# Atom-to-molecule flux ratio of a plasma source

## Problem

A homonuclear diatomic gas $\mathrm{X_2}$ is fed into a discharge chamber, where electron impact dissociates part of it. Atoms recombine on the wall, and both atoms and molecules leave through an exit into vacuum. Derive the steady ratio of the atom flux to the molecule flux in the beam, find the two flows separately, and show that the steady state is reached. Evaluate the results for a model $\mathrm{D_2}$ source that supplies deuterium atoms for isotope-labelled cleaning of a surface.

## Conventions and premises

Index 1 denotes atoms and index 2 molecules. The chamber has volume $V$, the exit has total entrance area $a$, and $A_w$ is the inner wall area, not counting $a$. The number densities are $n_i$, and the numbers of particles in the chamber are $N_i=n_iV$. The flows $J_{\mathrm X}\equiv J_1$ and $J_{\mathrm{X_2}}\equiv J_2$ are the numbers of particles that leave the source per unit time. A molecule counts as one particle.

1. **Composition.** The neutral gas is an ideal mixture of atoms of mass $m_1=m$ and molecules of mass $m_2=2m$. Internal states are not distinguished, and ions are left out of the particle balances.
2. **Mixing.** Each species has a uniform density and an isotropic Maxwell distribution at a prescribed temperature $T_i$ throughout the chamber, up to the wall and the entrance of the exit.
3. **Gas-phase reactions.** The plasma fills $V$ with a prescribed, uniform and constant electron density $n_e$ and a prescribed electron speed distribution. Each dissociation, $e+\mathrm{X_2}\to e+2\mathrm X$, removes one molecule and creates two atoms. Gas-phase recombination is neglected.
4. **Wall.** An atom that strikes the wall is lost with probability $\gamma$ and otherwise returns as an atom. Every two lost atoms return to the gas as one molecule. Molecules that strike the wall return unchanged.
5. **Exit.** The exit consists of straight, parallel cylindrical channels that open into vacuum. Particles do not collide with each other in the channels or in the beam. The channel walls re-emit particles according to the cosine law and cause no recombination. A particle that enters the exit reaches the vacuum with probability $W>0$, the transmission, and otherwise returns to the chamber.
6. **Feed.** Molecules are supplied at a constant rate $Q$, and no particle leaves through the inlet. Storage of particles on the wall and in the channels is left out of the balances.

## Step 1. Rate at which particles strike a surface

By Premise 2, the velocity distribution of species $i$, normalised to unity over velocity space, depends on the speed $u$ as

$$F_i(u)=\left(\frac{b_i}{\pi}\right)^{3/2}e^{-b_iu^2},\qquad b_i=\frac{m_i}{2k_BT_i},$$

where $k_B$ is the Boltzmann constant. With $\int_0^\infty u^3e^{-b_iu^2}\,du=1/(2b_i^2)$, the mean speed is

$$v_i=4\pi\int_0^\infty u^3F_i(u)\,du=\frac{2}{\sqrt{\pi b_i}}=\sqrt{\frac{8k_BT_i}{\pi m_i}}.\tag{1}$$

Consider particles with speed between $u$ and $u+du$ that move within a solid angle $d\Omega$ at an angle $\theta$ to the normal of a surface element $dA$. Their number density is $n_iF_i(u)\,u^2\,du\,d\Omega$. Those that reach the element within a time $dt$ lie in an oblique cylinder of volume $u\cos\theta\,dA\,dt$. The number arriving per unit area and time is therefore

$$d\Gamma_i=n_i\,u^3F_i(u)\,du\;\cos\theta\,d\Omega .\tag{2}$$

By Eq. (1), the integral of $u^3F_i$ over all speeds is $v_i/4\pi$, so that

$$\frac{d\Gamma_i}{d\Omega}=\frac{n_iv_i}{4\pi}\cos\theta .\tag{3}$$

Integration over the hemisphere of directions that point towards the surface gives the impingement rate per unit area:

$$\Gamma_i=\frac{n_iv_i}{4\pi}\,2\pi\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\frac14\,n_iv_i .\tag{4}$$

## Step 2. Flow through the exit and flux at the sample

Equation (2) is a product of a function of speed and a function of direction. Atoms and molecules therefore enter the exit with the same cosine distribution of directions, whatever their speeds, and by Premise 2 they enter uniformly over its area.

By Premise 5, a particle then moves on straight segments, and at each encounter with a channel wall its new direction is drawn from the cosine law. Its speed fixes the time spent on a path but does not affect the probability of that path. Consequently $W$ and the angular distribution of the emerging beam are set by the geometry and are the same for both species.

The exit is entered by $\Gamma_ia$ particles per unit time, of which the fraction $W$ escapes:

$$J_i=\frac14\,n_iv_i\,Wa .\tag{5}$$

Since the angular distributions agree, the flux per unit area at any point of the beam is $\Phi_i=GJ_i$, with one geometric factor $G$ for both species. The flux ratio at a sample thus equals the ratio of the total flows:

$$R\equiv\frac{J_{\mathrm X}}{J_{\mathrm{X_2}}}=\frac{\Phi_1}{\Phi_2}=\frac{n_1v_1}{n_2v_2}.\tag{6}$$

To find $G$ on the axis, place a sample facing the source at a distance $L$, and take the limit in which $L$ is large compared with all dimensions of the exit. The rays that reach the sample are then parallel to the channels. They are perpendicular to the normals of the channel walls, so the cosine law gives no wall emission along them. Particles that enter parallel to the channels pass without touching a wall. The number emitted per unit time and solid angle along the axis is therefore $a$ times Eq. (3) at $\theta=0$. A unit area of the sample subtends the solid angle $1/L^2$, which gives

$$\Phi_i=\frac{n_iv_i\,a}{4\pi L^2}=\frac{J_i}{\pi WL^2}.\tag{7}$$

## Step 3. Rates of the elementary processes

**Dissociation.** Let $\sigma_d(u)$ be the dissociation cross section and $g(u)$ the electron speed distribution, normalised to unity. Take the molecules to be at rest in these collisions. An electron of speed $u$ causes $n_2\sigma_d(u)\,u$ dissociations per unit time. Averaging over the electrons defines the rate coefficient

$$k_d=\int_0^\infty\sigma_d(u)\,u\,g(u)\,du .$$

The chamber contains $n_eV$ electrons, so $k_dn_en_2V$ dissociations occur in it per unit time. With this convention $k_d$ counts events, and atoms are created at the rate $2k_dn_en_2V$.

**Wall loss.** By Eq. (4), atoms strike the wall $\tfrac14n_1v_1A_w$ times per unit time. By Premise 4, they are lost at the rate $\tfrac14n_1v_1\gamma A_w$, and molecules are returned at half this rate.

**Escape.** Each species leaves at the rate given by Eq. (5). Particles that enter the exit and come back change neither $N_1$ nor $N_2$.

Each of these rates is proportional to $N_1$ or $N_2$. The corresponding rates per particle are

$$\nu_d=k_dn_e,\qquad \nu_w=\frac{v_1\gamma A_w}{4V},\qquad \nu_1=\frac{v_1Wa}{4V},\qquad \nu_2=\frac{v_2Wa}{4V}.\tag{8}$$

They describe, in this order, dissociation of a molecule, wall loss of an atom, escape of an atom and escape of a molecule. In this notation $J_i=\nu_iN_i$.

## Step 4. Particle balances

Atoms are gained by dissociation and lost to the wall and through the exit:

$$\frac{dN_1}{dt}=2\nu_dN_2-(\nu_w+\nu_1)N_1 .\tag{9}$$

Molecules are gained from the feed and from the wall, and lost by dissociation and through the exit:

$$\frac{dN_2}{dt}=Q+\frac12\nu_wN_1-(\nu_d+\nu_2)N_2 .\tag{10}$$

When Eq. (9) is added to twice Eq. (10), the dissociation terms and the wall terms cancel:

$$\frac{d}{dt}(N_1+2N_2)=2Q-J_{\mathrm X}-2J_{\mathrm{X_2}} .\tag{11}$$

This is the conservation of nuclei: their number in the chamber changes by the difference between inflow and outflow.

## Step 5. The steady flux ratio

In the steady state the left side of Eq. (9) vanishes. Inserting Eq. (8) and $N_i=n_iV$ gives

$$2k_dn_en_2V=\frac14\,n_1v_1\,(\gamma A_w+Wa).$$

Solving for the product $n_1v_1$ yields

$$n_1v_1=\frac{8k_dn_en_2V}{\gamma A_w+Wa}.$$

By Eq. (6), division by $n_2v_2$ gives the flux ratio, and the molecular density cancels:

$$\boxed{\;R=\frac{J_{\mathrm X}}{J_{\mathrm{X_2}}}=\frac{8\,k_d\,n_e\,V}{v_2\,(\gamma A_w+Wa)}\;}\tag{12}$$

Here $v_2=\sqrt{8k_BT_2/(\pi m_2)}$ is the mean speed of the molecules. The factor 8 is the product of the two atoms formed per dissociation and the 4 in the impingement rate. Equation (12) holds in the steady state under Premises 1 to 6.

## Step 6. The separate flows and densities

In the steady state Eq. (11) reads $J_{\mathrm X}+2J_{\mathrm{X_2}}=2Q$. Substituting $J_{\mathrm X}=RJ_{\mathrm{X_2}}$ gives $(R+2)J_{\mathrm{X_2}}=2Q$, and hence

$$J_{\mathrm{X_2}}=\frac{2Q}{2+R},\qquad J_{\mathrm X}=\frac{2QR}{2+R}.\tag{13}$$

Define the dissociation fraction $f$ of the beam as the fraction of nuclei that leave as free atoms. Then

$$f=\frac{J_{\mathrm X}}{J_{\mathrm X}+2J_{\mathrm{X_2}}}=\frac{R}{2+R}.\tag{14}$$

Half of the nuclei leave as atoms when $R=2$. The densities follow from Eq. (5), and the chamber pressure $p$ from the ideal-gas law for a mixture:

$$n_i=\frac{4J_i}{v_iWa},\qquad p=k_B(n_1T_1+n_2T_2).\tag{15}$$

By Eq. (1) with $m_2=2m_1$, the speeds are in the ratio $v_2/v_1=\sqrt{T_2/(2T_1)}$. Equation (6) then gives

$$\frac{n_1}{n_2}=R\,\sqrt{\frac{T_2}{2T_1}} .\tag{16}$$

At equal temperatures the flux ratio in the beam is $\sqrt2$ times the density ratio in the chamber, because the atoms are faster by that factor.

## Step 7. Uniqueness and approach to the steady state

Equations (9) and (10) form a linear system with constant coefficients:

$$\frac{d}{dt}\begin{pmatrix}N_1\\N_2\end{pmatrix}=M\begin{pmatrix}N_1\\N_2\end{pmatrix}+\begin{pmatrix}0\\Q\end{pmatrix},\qquad M=\begin{pmatrix}-(\nu_w+\nu_1)&2\nu_d\\ \nu_w/2&-(\nu_d+\nu_2)\end{pmatrix}.$$

The trace of $M$ is $-S$, with $S=\nu_w+\nu_1+\nu_d+\nu_2>0$. Its determinant is

$$\Delta=(\nu_w+\nu_1)(\nu_d+\nu_2)-\nu_d\nu_w=\nu_1\nu_d+\nu_2(\nu_w+\nu_1)>0 .$$

Since $\Delta\neq0$, there is a single steady solution,

$$N_1=\frac{2Q\nu_d}{\Delta},\qquad N_2=\frac{Q(\nu_w+\nu_1)}{\Delta}.$$

A deviation from this solution obeys the homogeneous system. Writing the eigenvalues of $M$ as $-\lambda$ gives $\lambda^2-S\lambda+\Delta=0$, with the roots

$$\lambda_\pm=\frac12\left(S\pm\sqrt{S^2-4\Delta}\right).\tag{17}$$

The discriminant can be written as

$$S^2-4\Delta=(\nu_w+\nu_1-\nu_d-\nu_2)^2+4\nu_d\nu_w\ge0,$$

so both roots are real. Their sum $S$ and their product $\Delta$ are positive, so both roots are positive. Every deviation therefore decays, and the flux ratio tends to Eq. (12) from any initial filling of the chamber. The longer of the two relaxation times is $\tau=1/\lambda_-$.

## Step 8. Check by following one nucleus

A nucleus enters the chamber bound in a molecule. This molecule survives for a time $t$ with probability $e^{-(\nu_d+\nu_2)t}$, so the probability that it dissociates before it escapes is

$$q=\int_0^\infty\nu_d\,e^{-(\nu_d+\nu_2)t}\,dt=\frac{\nu_d}{\nu_d+\nu_2}.$$

By the same argument, a free atom escapes before it is lost on the wall with probability

$$\eta=\frac{\nu_1}{\nu_1+\nu_w}=\frac{Wa}{\gamma A_w+Wa}.\tag{18}$$

An atom lost on the wall returns in a molecule, and the sequence starts again. One complete cycle of dissociation and wall recombination has probability $q(1-\eta)$, which is less than 1. The probability of leaving as an atom after $j$ such cycles is $[q(1-\eta)]^j\,q\eta$. The sum over $j$ is a geometric series:

$$f=q\eta\sum_{j=0}^\infty[q(1-\eta)]^j=\frac{q\eta}{1-q+q\eta}.$$

Of the $2Q$ nuclei supplied per unit time, $2Qf$ leave as atoms, and the rest leave in $Q(1-f)$ molecules. With $1-f=(1-q)/(1-q+q\eta)$ it follows that

$$R=\frac{2f}{1-f}=\frac{2q\eta}{1-q}=2\,\frac{\nu_d}{\nu_2}\,\eta .\tag{19}$$

Inserting $\nu_d/\nu_2=4k_dn_eV/(v_2Wa)$ and Eq. (18) reproduces Eq. (12). The flux ratio is thus the product of the two atoms per dissociation, the number of dissociations per escaping molecule, and the escape probability of an atom.

## Step 9. Consequences

**Feed and atom temperature.** At fixed $k_d$, $n_e$ and $T_2$, the ratio does not depend on $Q$, and by Eq. (13) both flows are proportional to $Q$. At fixed $\gamma$ it does not depend on $T_1$ either, because wall loss and escape of atoms are both proportional to $v_1$, which cancels in $\eta$.

**Two bounds.** For $\gamma>0$, the reciprocal of Eq. (12) splits into a wall term and an exit term:

$$\frac1R=\frac1{R_w}+\frac1{R_a},\qquad R_w=\frac{8k_dn_eV}{v_2\,\gamma A_w},\qquad R_a=\frac{8k_dn_eV}{v_2\,Wa}.\tag{20}$$

Hence $R$ is smaller than both $R_w$ and $R_a$. It tends to $R_a$ as $\gamma\to0$. It tends to $R_w$ as $Wa\to0$, so at fixed plasma and wall parameters no narrowing of the exit raises the ratio above $R_w$.

**Sensitivity.** Logarithmic differentiation of Eq. (12), with the other parameters held fixed, gives

$$\frac{\partial\ln R}{\partial\ln\gamma}=-(1-\eta),\qquad \frac{\partial\ln R}{\partial\ln(Wa)}=-\eta .\tag{21}$$

When $\gamma A_w>Wa$, the escape probability is below $1/2$. A small relative change of $\gamma$ then affects the ratio more than the same relative change of $Wa$.

## Numerical illustration: a deuterium source for surface cleaning

Take X = D, with the atomic mass $m$ = 2.014 amu. The chamber is a cylinder of radius $r$ = 1.5 cm and length $\ell$ = 8 cm, with an exit of area $a$ = 0.1 cm² in one end face. Both species are at $T_1=T_2$ = 500 K. The feed is $Q$ = 2.0 × 10¹⁷ molecules per second, and the surface to be cleaned lies on the axis at $L$ = 20 cm, where the large-distance form (7) is applied.

The following four parameters are assumed, so the results belong to this model source:

- electron density $n_e$ = 1.0 × 10¹¹ cm⁻³;
- dissociation rate coefficient $k_d$ = 2.0 × 10⁻⁹ cm³/s;
- atom loss probability $\gamma$ = 0.002;
- transmission $W$ = 0.5.

**Geometry.** The volume is $V=\pi r^2\ell$ = 56.5 cm³, and the wall area is $A_w=2\pi r\ell+2\pi r^2-a$ = 89.4 cm². The two terms in the denominator of Eq. (12) are $\gamma A_w$ = 0.179 cm² and $Wa$ = 0.0500 cm².

**Speeds and rates.** Equation (1) gives $v_2$ = 1621 m/s for $\mathrm{D_2}$ and $v_1$ = 2293 m/s for D. The rates of Eq. (8) are:

| Process | Symbol | Rate per particle (s⁻¹) |
|---|---|---|
| Dissociation of a molecule | $\nu_d$ | 200 |
| Wall loss of an atom | $\nu_w$ | 181 |
| Escape of an atom | $\nu_1$ | 50.7 |
| Escape of a molecule | $\nu_2$ | 35.8 |

**Flux ratio.** Equation (12) gives

$J_{\mathrm D}/J_{\mathrm{D_2}}$ = **2.44**.

As a check, there are $\nu_d/\nu_2$ = 5.58 dissociations per escaping molecule, and an atom escapes with probability $\eta$ = 0.218. Equation (19) then gives 2.44, in agreement. By Eq. (14), the fraction of nuclei that leave as atoms is $f$ = 0.549.

The wall removes more atoms than the exit does. Accordingly, the ratio lies closer to the wall bound $R_w$ = 3.12 than to the exit bound $R_a$ = 11.2, and its logarithmic sensitivity to $\gamma$ has the magnitude $1-\eta$ = 0.782.

The plot below shows $R$ and its two bounds from Eq. (20) as functions of $\gamma$, with all other parameters of the model source held fixed. The ratio levels off at $R_a$ for small $\gamma$ and approaches $R_w\propto1/\gamma$ for large $\gamma$; the bounds cross at $\gamma=Wa/A_w$ = 5.6 × 10⁻⁴, where $R$ is half of either. The model source, with $\gamma$ = 0.002, lies on the wall-dominated side of this crossing.

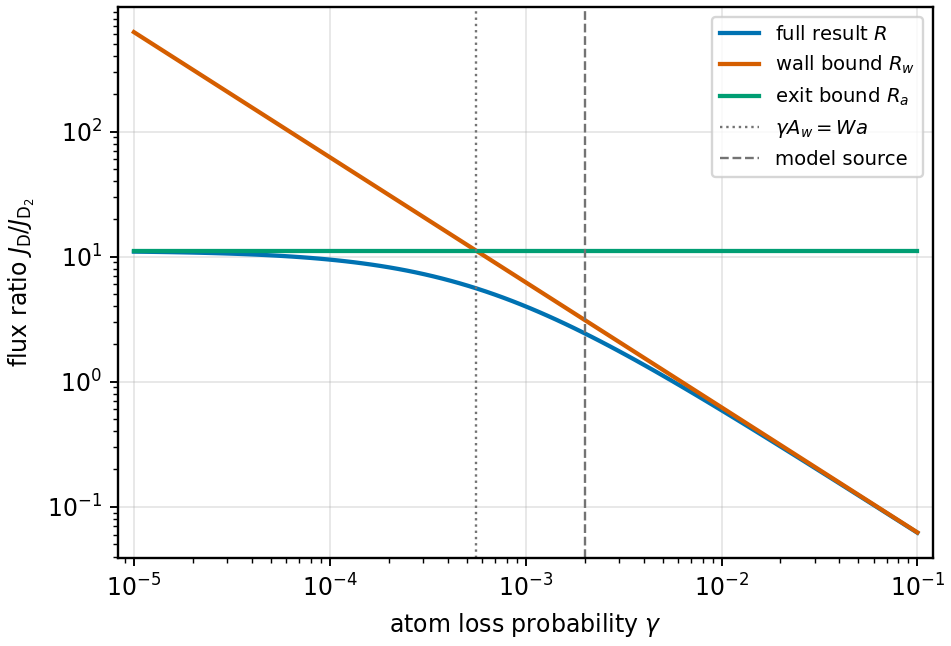

**State of the chamber.** Equations (13) give the flows $J_{\mathrm D}$ = 2.20 × 10¹⁷ s⁻¹ and $J_{\mathrm{D_2}}$ = 9.01 × 10¹⁶ s⁻¹. By Eq. (15), the densities are $n_1$ = 7.67 × 10¹³ cm⁻³ and $n_2$ = 4.45 × 10¹³ cm⁻³, and the pressure is 0.836 Pa. The density ratio, 1.72, equals $R/\sqrt2$, as Eq. (16) requires. By Eq. (17), this state is approached with the relaxation time $\tau$ = 23.0 ms.

**Fluxes at the surface.** By Eq. (7), the surface receives 3.50 × 10¹⁴ D atoms and 1.43 × 10¹⁴ $\mathrm{D_2}$ molecules per square centimetre and second, that is, 2.44 atoms for each molecule.